Uncompensated semiconductor with one donor level: ionisation and intrinsic excitation together

Conventions. Thermal equilibrium, uniform crystal, no acceptors. Nd donors per volume, independent of each other, each neutral or singly positive. Ec is the band edge, ED the donor level, Ed = Ec − ED > 0 its depth, Eg the gap, EF the Fermi level, k Boltzmann's constant. Electrons n and holes p obey Boltzmann statistics, with effective densities of states Nc and Nv. g is the degeneracy of the neutral donor divided by that of the positive donor. ni is the intrinsic concentration. All of Nd, n1 and ni are positive.

PROBLEM 1. Ionised donors
Express the concentration N⁺ of positive donors through n.

Solution.
The neutral donor holds one electron more than the positive one. The Gibbs factors give

N⁰/N⁺ = g exp[(EF − ED)/kT].

Boltzmann statistics: n = Nc exp[−(Ec − EF)/kT]. Eliminate EF:

N⁰/N⁺ = n/n1, with n1 = (Nc/g) exp(−Ed/kT).

With N⁰ + N⁺ = Nd:

N⁺ = Nd n1/(n + n1), f = N⁰/Nd = n/(n + n1).

So n1 is the electron concentration at which half of the donors are neutral.

PROBLEM 2. The cubic
Combine Problem 1 with neutrality and mass action.

Solution.
Neutrality: n = p + N⁺. Mass action: np = ni², ni² = Nc Nv exp(−Eg/kT). Hence

n = ni²/n + Nd n1/(n + n1).

Multiply by n(n + n1):

n³ + n1 n² = ni² n + ni² n1 + Nd n1 n.

Collect powers:

n³ + n1 n² − (ni² + n1 Nd) n − n1 ni² = 0.

The factor n(n + n1) is positive for n > 0, so the positive roots of the cubic are the positive solutions of the neutrality condition.

PROBLEM 3. Counting the roots
Show that the cubic has three real roots and that one of them is positive.

Solution.
Call the left side F(n). Evaluate it at two points:

F(−n1) = −n1³ + n1³ + n1(ni² + n1 Nd) − n1 ni² = n1² Nd > 0,
F(0) = −n1 ni² < 0.

F is negative for large negative n and positive for large positive n. The signs along the axis are therefore −, +, −, +. There is one root below −n1, one between −n1 and 0, and one above 0. A cubic has at most three roots, so these are all of them. The physical concentration is the single positive root.

PROBLEM 4. Trigonometric formula
Solve the cubic for the positive root.

Solution.
Shift n = x − n1/3 to remove the square term:

x³ − (S²/3) x + q = 0,
S² = n1² + 3 n1 Nd + 3 ni²,
q = 2n1³/27 + n1² Nd/3 − 2 n1 ni²/3.

Put x = (2S/3) cos θ and use 4cos³θ − 3cos θ = cos 3θ:

(2S³/27) cos 3θ + q = 0.

So cos 3θ = C, with

C = n1 (18 ni² − 9 n1 Nd − 2 n1²)/(2S³).

The shifted cubic has its extrema at x = ±S/3, with values q ∓ 2S³/27. Three distinct real roots (Problem 3) require these values to have opposite signs, which means |C| < 1. The angle is then real. Take θ = (1/3) arccos C, which lies between 0 and π/3. The three roots are

n = −n1/3 + (2S/3) cos(θ + 2πj/3), j = −1, 0, 1.

For j = 0 the cosine exceeds 1/2. For j = −1 it lies between −1/2 and 1/2, and for j = 1 it lies below −1/2. The largest root belongs to j = 0, and by Problem 3 the largest root is the positive one:

n = −n1/3 + (2S/3) cos[(1/3) arccos C].

PROBLEM 5. Two limits
Reduce the result for n ≫ n1 and for n ≪ n1.

Solution.
Multiply the neutrality condition by n:

n² = ni² + n1 Nd · n/(n + n1).

(a) n ≫ n1. The last fraction tends to 1:

n² = ni² + n1 Nd.

Error bound: let m² = ni² + n1 Nd. The fraction is below 1, so n < m. Replacing ni² by the smaller ni² n/(n + n1) gives n² > m² n/(n + n1). Together

1 < m/n < √(1 + n1/n).

The second bound also reads n(n + n1) > m². Hence m ≫ n1 implies n ≫ n1, and n < m gives the converse. The condition can thus be checked beforehand as ni² + n1 Nd ≫ n1².

If in addition n1 Nd ≫ ni², then n = √(n1 Nd): freeze-out.

(b) n ≪ n1. The term n1 Nd · n/(n + n1) tends to Nd n:

n² − Nd n − ni² = 0, n = Nd/2 + √(Nd²/4 + ni²).

For ni ≪ Nd this gives n = Nd, and for ni ≫ Nd it gives n = ni.

PROBLEM 6. Slope against temperature
Let Ed, Eg, g and the effective masses be independent of T. Find the local activation energy A = kT² d(ln n)/dT.

Solution.
Nc and Nv vary as T^(3/2). Therefore

kT² d(ln n1)/dT = A1 = Ed + (3/2)kT,
kT² d(ln ni)/dT = Ai = Eg/2 + (3/2)kT.

Differentiate the two terms on the right of n = p + N⁺:

dp = p (2 d ln ni − d ln n),
dN⁺ = N⁺ f (d ln n1 − d ln n).

Collect d ln n:

(n + p + N⁺f) d ln n = 2p d ln ni + N⁺f d ln n1.

Divide by N⁺, use n = p + N⁺, and write u = 2p/N⁺:

A = (u Ai + f A1)/(1 + u + f).

Both terms in the numerator are positive, so n rises with T. Let w = u + f. Then A lies between w/(1 + w) times the smaller and w/(1 + w) times the larger of A1 and Ai. A plateau, meaning A much smaller than both energies, requires w ≪ 1: few neutral donors and few holes at the same temperature.

A sufficient condition is n1 ≫ Nd together with ni ≪ Nd. Then n < Nd + ni ≪ n1 makes f small, N⁺ is close to Nd, and p = ni²/n is small against N⁺.

PROBLEM 7. Is n = Nd the sign of a plateau?
Find where n equals Nd, and the slope there.

Solution.
Insert n = Nd into the cubic. The terms n1 Nd² cancel:

ni² (Nd + n1) = Nd³.

The left side rises with T from zero without bound, so n passes Nd at one temperature T*, for any depth and any doping. At T*

f = Nd/(Nd + n1), p = ni²/Nd = Nd f, N⁺ = Nd(1 − f), u = 2f/(1 − f).

There are as many holes as neutral donors. The slope is small if f ≪ 1, which means n1 ≫ Nd at T*. If n1 = Nd at T*, then f = 1/2, u = 2 and A = (4Ai + A1)/7, which is no plateau. The equality n = Nd at one temperature is thus no proof of saturation.

PROBLEM 8. Necessary condition for a plateau
Let T1 be the temperature at which n1 = Nd, and r = Nd/ni(T1). Show that no plateau exists unless r ≫ 1.

Solution.
Both n1 and ni rise with T. Treat the two sides of T1 separately.

T ≤ T1. Here n1 ≤ Nd. Let n0 be the solution without holes, n0² + n1 n0 = n1 Nd. Since n − N⁺ = p > 0, and n − Nd n1/(n + n1) rises with n, n > n0. So f exceeds f0 = n0/(n0 + n1) = 1 − n0/Nd. As n0 rises with n1, f0 is smallest at n1 = Nd, where n0 = Nd(√5 − 1)/2. Hence

w > f > (3 − √5)/2 = 0.382.

T ≥ T1. Here ni ≥ Nd/r. From p(p + N⁺) = ni² and N⁺ < Nd,

2p/Nd > √(1 + 4ni²/Nd²) − 1.

With u = 2p/N⁺ > 2p/Nd:

w > u > √(1 + 4/r²) − 1.

At every temperature w therefore exceeds the smaller of the two bounds. The first is a fixed number. The second becomes small if r ≫ 1. So a plateau requires Nd ≫ ni when n1 reaches Nd.

The condition is necessary. For the plateau to form, ni must still be far below Nd at a higher temperature, where n1 ≫ Nd (Problem 6).

Closed form: at T1, Nd = n1, so r = n1/ni, and

r = (1/g) √(Nc/Nv) exp[(Eg/2 − Ed)/kT1].

For given g and Nc/Nv, r grows exponentially with the height of the level above midgap, measured in kT1.

PROBLEM 9. Si:S, test at n1 = Nd
Model sulphur in silicon as a single donor level and evaluate r. Compare with a deeper model level in the same host.

Data and model.
- Gap of Si: 1.12 eV at 300 K (compiled value, Wing 2021), assumed constant in T.
- Assumed density-of-states masses: 1.1 electron masses for the conduction band, 1.0 for the valence band.
- Assumed donor depth: Ed = 0.3 eV. Assumed doping: Nd = 10¹⁶ cm⁻³.
- Assumed g = 0.5: the neutral centre has a closed electron pair (weight 1), the positive centre one unpaired spin (weight 2). The second ionisation is left out by assumption.
- Comparison level: assumed depth 0.55 eV, same g and Nd.

All concentrations below are results of this model.

Solution.
Effective density of states: Nc = 2[m kT/(2πħ²)]^(3/2), with m the conduction-band mass, and likewise Nv. At 300 K, Nc = 2.90 × 10¹⁹ cm⁻³ and Nv = 2.51 × 10¹⁹ cm⁻³.

Solve n1(T1) = Nd, then insert T1 into the closed form for r.

Sulphur level: T1 = 385 K, r = 5420.
Comparison level: T1 = 650 K, r = 2.57.

The sulphur level passes the necessary test. For the comparison level the second bound of Problem 8 is the smaller one:

w > 0.267 at every temperature.

Since A1 and Ai both exceed 0.55 eV there, A > 0.116 eV at every temperature. This level has no plateau.

Now the point n = Nd of Problem 7:

Sulphur level: T* = 597 K, A = 0.0323 eV.
Comparison level: T* = 677 K, A = 0.402 eV.

Both curves pass n = Nd. The slope tells them apart.

The sulphur level meets the line n = Nd on a nearly flat stretch, whereas the comparison level crosses it on a steep rise. Plotted is the positive root n of Problem 4 against T for the depths 0.3 eV and 0.55 eV, with Nd = 10¹⁶ cm⁻³, g = 0.5, the gap and the masses held fixed.

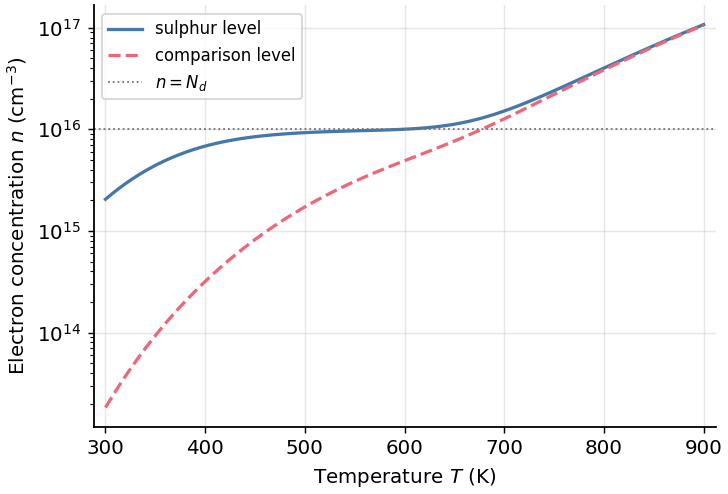

PROBLEM 10. Si:S, electron concentration from freeze-out to intrinsic excitation
Use the model of Problem 9 and the formula of Problem 4 at 200, 300, 550 and 800 K. Identify the ranges.

Solution.
For each temperature compute n1 and ni, then S and C, then n. Then f = n/(n + n1), u = 2p/N⁺ and A follow. Concentrations in cm⁻³, A in eV.

T = 200 K
n1 = 8.69 × 10¹¹, ni = 1.14 × 10⁵
n = 9.28 × 10¹³, f = 0.991, u = 2.99 × 10⁻¹⁸, A = 0.162

T = 300 K
n1 = 5.28 × 10¹⁴, ni = 1.05 × 10¹⁰
n = 2.05 × 10¹⁵, f = 0.795, u = 5.29 × 10⁻¹¹, A = 0.150

T = 550 K
n1 = 2.56 × 10¹⁷, ni = 4.94 × 10¹⁴
n = 9.66 × 10¹⁵, f = 0.0363, u = 0.00525, A = 0.0161

T = 800 K
n1 = 3.25 × 10¹⁸, ni = 3.48 × 10¹⁶
n = 4.01 × 10¹⁶, f = 0.0122, u = 6.12, A = 0.570

Boltzmann statistics: the largest n/Nc in this list is 3.18 × 10⁻⁴, consistent with the premise n ≪ Nc.

Freeze-out, 200 K. Most donors are neutral and n ≫ n1. The reduced form n² = ni² + n1 Nd gives n = 9.32 × 10¹³ cm⁻³, which is 1.005 times the root of the cubic. With f near 1 and u near 0, Problem 6 gives A near A1/2 = 0.163 eV.

Partial ionisation, 300 K. The fraction Nd⁺/Nd = 1 − f is 0.205. The ratio n/n1 has dropped to 3.88, and the reduced form now gives 1.12 times the root. Since u ≪ 1, the holes can be left out instead: the quadratic n² + n1 n = n1 Nd of Problem 8 gives n = 2.05 × 10¹⁵ cm⁻³, in agreement with the root.

Plateau, 550 K. Here n1/Nd = 25.6 and ni/Nd = 0.0494. Both parts of the sufficient condition are met, and w = 0.0416. The concentration is n = 0.966 Nd. Its relative change per kelvin, A/(kT²), is 6.19 × 10⁻⁴ K⁻¹, against 0.0470 K⁻¹ at 200 K.

Intrinsic excitation, 800 K. Now ni exceeds Nd, and n = 4.01 Nd. Since n ≪ n1, limit (b) of Problem 5 applies and gives n = 4.02 × 10¹⁶ cm⁻³.

Result for the single-level model of Si:S: the positive root of one cubic covers all four cases. The plateau exists because ni is still far below Nd when n1 reaches Nd at 385 K, and remains far below Nd at 550 K, where n1 has grown well beyond Nd.